\section*{Logarithmic transition width of an autodoped layer}

\textbf{Conventions.} An epitaxial layer grows on a doped substrate. The coordinate $x$ is normal to the interface, with $x=0$ at the interface and $x>0$ in the layer. $C(x)$ is the number of dopant atoms per unit volume, taken laterally uniform. One dopant species supplies both the intended doping and the autodoping. The layer is thicker than every distance computed below. In Problems 1--4 an atom does not move once it is built into the crystal.

\subsection*{Problem 1. The exponential tail}

Dopant released by the substrate before growth leaves $N_0$ adsorbed atoms per unit area at $t=0$; no more is released afterwards. The layer grows at constant speed $v$. The adsorbed population $N(t)$ is fed by a constant flux $J$ of intended dopant. It loses atoms by incorporation at the rate $k_iN$ and by desorption at the rate $k_dN$, with constant $k_i$ and $k_d$. Desorbed atoms do not return. Find $C(x)$ and the excess dose in the layer.

\textbf{Solution.} With $k=k_i+k_d$ the surface balance is
\begin{equation}
\frac{dN}{dt}=J-kN .
\end{equation}
The steady value is $J/k$. Take an initial excess $\Delta N=N_0-J/k>0$. Then
\begin{equation}
N(t)=\frac{J}{k}+\Delta N\,e^{-kt}.
\end{equation}
In a time $dt$ a slice of thickness $v\,dt$ buries $k_iN\,dt$ atoms per unit area, so $C=k_iN/v$. The slice at $x$ forms at $t=x/v$. Hence
\begin{equation}\label{eq:profile}
C(x)=C_b+A\,e^{-x/L},
\end{equation}
with
\begin{equation}\label{eq:param}
C_b=\frac{k_iJ}{kv},\qquad A=\frac{k_i\,\Delta N}{v},\qquad L=\frac{v}{k}.
\end{equation}
$C_b$ is the intended background, $A$ the excess at the interface, and $L$ the thickness grown during one residence time $1/k$.

The excess dose, integrated over the whole tail, is
\begin{equation}\label{eq:dose}
Q=\int_0^\infty A\,e^{-x/L}\,dx=AL=\frac{k_i}{k}\,\Delta N .
\end{equation}
The fraction $k_i/k$ of the initial excess is buried; the rest desorbs.

\subsection*{Problem 2. The transition width}

Fix a tolerance $f>0$. Define $x_T$ as the smallest $x\ge0$ from which onward the doping lies within the fraction $f$ of the background, $|C-C_b|\le fC_b$. Find $x_T$ and the excess dose that lies beyond it.

\textbf{Solution.} By \eqref{eq:profile} the excess is positive and strictly decreasing. Once inside the tolerance band, the profile stays inside. The condition reads
\begin{equation}
A\,e^{-x/L}\le fC_b .
\end{equation}
If $A\le fC_b$, it holds at $x=0$, and $x_T=0$. If $A>fC_b$, equality is reached at a single point. Taking logarithms,
\begin{equation}\label{eq:xT}
\boxed{\,x_T=L\ln\frac{A}{fC_b}\,}\qquad (A>fC_b).
\end{equation}
Write $\Lambda=\ln[A/(fC_b)]=x_T/L$ for the width counted in decay lengths. The amplitude is compared with the allowed deviation $fC_b$, so $A$, $f$ and $C_b$ enter through one ratio.

For $A>fC_b$ the excess dose beyond $x_T$ is
\begin{equation}\label{eq:rest}
Q_T=\int_{x_T}^\infty A\,e^{-x/L}\,dx=AL\,e^{-x_T/L}=fC_bL .
\end{equation}
It does not depend on $A$. Indeed, \eqref{eq:profile} can be written
\begin{equation}
C(x)=C_b\left[1+f\,e^{-(x-x_T)/L}\right],
\end{equation}
so a change of amplitude translates the tail along $x$ and leaves its shape unchanged.

\subsection*{Problem 3. Cutting the amplitude}

Start from $A>fC_b$ and hold $L$, $f$ and $C_b$ fixed. (a) How much width is saved by $A\to A/r$ with $r>1$? (b) Which amplitudes meet a design limit $x_T\le x_d$, with $x_d>0$?

\textbf{Solution.} (a) If $A/r\ge fC_b$, subtract the two widths:
\begin{equation}\label{eq:save}
x_T(A)-x_T(A/r)=L\ln\frac{A}{fC_b}-L\ln\frac{A}{rfC_b}=L\ln r .
\end{equation}
For a tenfold cut,
\begin{equation}\label{eq:decade}
x_T(A)-x_T(A/10)=L\ln10=2.303\,L .
\end{equation}
Each decade saves the same distance, whatever the starting amplitude, provided the reduced amplitude is still at least $fC_b$. The fraction of the width saved is $(\ln10)/\Lambda$.

If $A/r<fC_b$, the new width is zero and the saving is $L\Lambda$, which is less than $L\ln r$. The number of tenfold cuts that removes the transition is therefore the smallest integer $n\ge\Lambda/\ln10$.

The same subtraction shows that a tenfold lower $C_b$, or a tenfold tighter $f$, adds $L\ln10$ to the width.

(b) Invert \eqref{eq:xT}:
\begin{equation}\label{eq:Amax}
A\le A_{\max}=fC_b\,e^{x_d/L}.
\end{equation}
When $x_T>x_d$, the required cut is $r=\exp[(x_T-x_d)/L]$. It grows exponentially with the distance to be saved.

\subsection*{Problem 4. Shortening the decay length}

Hold $f$ and $C_b$ fixed, with $A>fC_b$. Find the effect of halving $L$ (a) at fixed amplitude $A$ and (b) at fixed excess dose $Q$. Compare (a) with a cut in amplitude.

\textbf{Solution.} (a) By \eqref{eq:param}, $A=k_iN_0/v-C_b$. Raising $k_d$ at fixed $k_i$, $v$ and $N_0$, with $J$ adjusted to keep $C_b$, thus shortens $L$ at fixed $A$. From \eqref{eq:xT},
\begin{equation}
\frac{\partial x_T}{\partial\ln A}=L,\qquad
\left.\frac{\partial x_T}{\partial\ln L}\right|_A=L\Lambda .
\end{equation}
A small relative change in $L$ moves $x_T$ by $\Lambda$ times as much as the same relative change in $A$. Halving $L$ halves $x_T$. By \eqref{eq:save}, an amplitude cut does the same when $L\ln r=L\Lambda/2$, that is, for
\begin{equation}\label{eq:rhalf}
r_{1/2}=e^{\Lambda/2}=\sqrt{\frac{A}{fC_b}} .
\end{equation}
The design limit $x_T\le x_d$ is met for $L\le x_d/\Lambda$.

(b) Lowering $v$ at fixed $k_i$, $k_d$ and $\Delta N$, again with $J$ adjusted to keep $C_b$, shortens $L$ at fixed $Q$ by \eqref{eq:dose}. The amplitude $A=Q/L$ now rises:
\begin{equation}
x_T=L\ln\frac{Q}{fC_bL},\qquad
\left.\frac{\partial x_T}{\partial L}\right|_Q=\Lambda-1 .
\end{equation}
For $\Lambda>1$ a shorter $L$ still narrows the transition. Halving $L$ doubles $A$ and gives the width
\begin{equation}\label{eq:halfQ}
\frac{L}{2}\ln\frac{2A}{fC_b}=\frac{x_T}{2}+\frac{L}{2}\ln2 ,
\end{equation}
where $L$, $A$ and $x_T$ are the values before the change.

\subsection*{Problem 5. Redistribution in a later anneal}

After growth the structure is annealed for a time $\tau$. The dopant obeys Fick's law with one constant diffusivity $D$ on both sides of the interface. Treat substrate and layer as half-spaces. The substrate starts at a uniform concentration $C_s$, with $S=C_s-C_b\ge A>fC_b$. Find the new width $x_T'$.

\textbf{Solution.} The excess $u=C-C_b$ obeys $\partial_\tau u=D\,\partial_x^2u$. Initially $u=S$ for $x<0$ and $u=Ae^{-x/L}$ for $x>0$. Put $s=D\tau$ and convolve with the Gaussian kernel of the diffusion equation:
\begin{equation}
u(x,\tau)=\frac{1}{\sqrt{4\pi s}}\int_{-\infty}^{\infty}u(y,0)\,e^{-(x-y)^2/4s}\,dy .
\end{equation}
In the part with $y>0$, complete the square:
\begin{equation}
\frac{(x-y)^2}{4s}+\frac{y}{L}=\frac{(y-x+2s/L)^2}{4s}+\frac{x}{L}-\frac{s}{L^2}.
\end{equation}
With $\mathrm{erfc}\,z=(2/\sqrt\pi)\int_z^\infty e^{-w^2}dw$, the two half-lines give
\begin{equation}\label{eq:anneal}
u=\frac{S}{2}\,\mathrm{erfc}\frac{x}{2\sqrt s}
+\frac{A}{2}\,e^{s/L^2-x/L}\,\mathrm{erfc}\frac{2s/L-x}{2\sqrt s}.
\end{equation}
The initial profile is non-increasing and the kernel is positive, so $u$ falls strictly from $S$ to $0$ along $x$. The equation $u=fC_b$ has a single root; when positive, this root is $x_T'$.

Use $\mathrm{erfc}(-z)=2-\mathrm{erfc}\,z$ to factor out the exponential:
\begin{equation}
u=A\,e^{s/L^2-x/L}\,(1-\varepsilon_1+\varepsilon_2),
\end{equation}
\begin{equation}
\varepsilon_1=\frac12\,\mathrm{erfc}\frac{x-2s/L}{2\sqrt s},\qquad
\varepsilon_2=\frac{S}{2A}\,e^{x/L-s/L^2}\,\mathrm{erfc}\frac{x}{2\sqrt s}.
\end{equation}
Here $\varepsilon_1$ accounts for the tail ending at the interface, and $\varepsilon_2$ for out-diffusion from the substrate. Setting $u=fC_b$ and taking logarithms,
\begin{equation}\label{eq:shift}
x_T'=x_T+\frac{D\tau}{L}+L\ln(1-\varepsilon_1+\varepsilon_2),
\end{equation}
with $\varepsilon_1$ and $\varepsilon_2$ evaluated at $x_T'$.

Where $\varepsilon_1,\varepsilon_2\ll1$, the anneal keeps the decay length and multiplies the amplitude by $\exp(D\tau/L^2)$. The width then grows by $D\tau/L$. This shift does not contain $A$, so \eqref{eq:decade} carries over if the condition holds for both amplitudes.

\subsection*{Problem 6. A phosphorus tail in a power layer}

A phosphorus tail with $A=5.0 \times 10^{16}\,\mathrm{cm^{-3}}$ and $L=0.5\,\mu\mathrm{m}$ lies on top of the intended doping $C_b=2.0 \times 10^{14}\,\mathrm{cm^{-3}}$ of a power layer. The tolerance is $f=0.1$.

(a) Find $x_T$, $Q$ and $Q_T$. (b) Tabulate the width after successive tenfold cuts in $A$. (c) Find the effect of halving $L$, and meet the limit $x_d=2\,\mu\mathrm{m}$. (d) Find the width after an anneal of $\tau=3600\,\mathrm{s}$, with the assumed model parameters $D=1.0 \times 10^{-13}\,\mathrm{cm^2/s}$ and $C_s=1.0 \times 10^{18}\,\mathrm{cm^{-3}}$.

\textbf{Solution.} (a) The allowed deviation is $fC_b=2.0 \times 10^{13}\,\mathrm{cm^{-3}}$. The ratio $A/(fC_b)=2500$ exceeds 1, so \eqref{eq:xT} applies, with $\Lambda=7.82$:
\begin{equation}
x_T=L\Lambda=3.91\,\mu\mathrm{m}.
\end{equation}
By \eqref{eq:dose}, $Q=2.5 \times 10^{12}\,\mathrm{cm^{-2}}$, as much dopant as the intended doping puts into $125\,\mu\mathrm{m}$ of layer. By \eqref{eq:rest}, $Q_T=1.0 \times 10^{9}\,\mathrm{cm^{-2}}$ of it lies beyond $x_T$.

(b) One decade is worth $L\ln10=1.15\,\mu\mathrm{m}$. After $n$ tenfold cuts:
\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & amplitude ($\mathrm{cm^{-3}}$) & width ($\mu\mathrm{m}$)\\
\hline
0 & $5.0 \times 10^{16}$ & $3.91$\\
1 & $5.0 \times 10^{15}$ & $2.76$\\
2 & $5.0 \times 10^{14}$ & $1.61$\\
3 & $5.0 \times 10^{13}$ & $0.46$\\
4 & $5.0 \times 10^{12}$ & $0$\\
\hline
\end{tabular}
\end{center}
Since $\Lambda/\ln10=3.40$, four cuts remove the transition. The fourth takes the amplitude below $fC_b$ and saves the remaining $0.46\,\mu\mathrm{m}$, less than a full decade's worth.

(c) Halving $L$ at fixed $A$ gives $1.96\,\mu\mathrm{m}$. By \eqref{eq:rhalf} this equals the effect of an amplitude cut by a factor $50$. Halving $L$ at fixed $Q$ gives $2.13\,\mu\mathrm{m}$ by \eqref{eq:halfQ}.

At the original $L$, the limit $x_d$ requires $A\le1.09 \times 10^{15}\,\mathrm{cm^{-3}}$ by \eqref{eq:Amax}, a cut by a factor $45.8$. At the original $A$, it requires $L\le0.256\,\mu\mathrm{m}$, a reduction by a factor $1.96$.

The transition width $x_T$ is plotted against the amplitude, up to the given $A=5.0 \times 10^{16}\,\mathrm{cm^{-3}}$, for the decay lengths $L=0.5\,\mu\mathrm{m}$ and $L/2$ at fixed $fC_b=2.0 \times 10^{13}\,\mathrm{cm^{-3}}$. It is zero up to $A=fC_b$ and then rises by $1.15\,\mu\mathrm{m}$ per decade for $L$, and by half as much for $L/2$. The line for $L$ crosses the limit $x_d=2\,\mu\mathrm{m}$ at $A_{\max}$, while the line for $L/2$ is still just below the limit at the given amplitude.

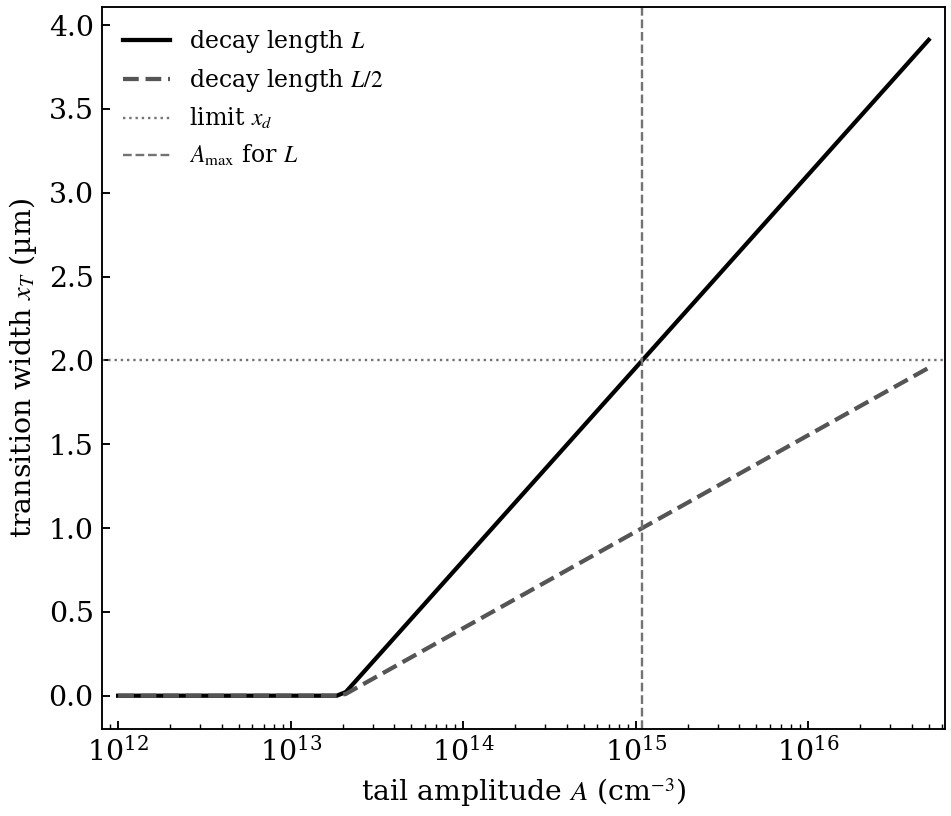

(d) The diffusion length is $\sqrt{D\tau}=0.190\,\mu\mathrm{m}$. Solving $u=fC_b$ numerically with \eqref{eq:anneal} gives, for this model,
\begin{equation}
x_T'=3.98\,\mu\mathrm{m}.
\end{equation}
At this point $\varepsilon_1=9.4 \times 10^{-47}$ and $\varepsilon_2=1.8 \times 10^{-45}$. The last term of \eqref{eq:shift} is negligible, and the shift is $D\tau/L=0.072\,\mu\mathrm{m}$. With the amplitude cut tenfold, the same equation gives $2.83\,\mu\mathrm{m}$, so the saving is again $1.15\,\mu\mathrm{m}$.

For the as-grown layer, removing nine tenths of the phosphorus tail shortens the transition from $3.91\,\mu\mathrm{m}$ to $2.76\,\mu\mathrm{m}$, a saving of $29$ percent of its width.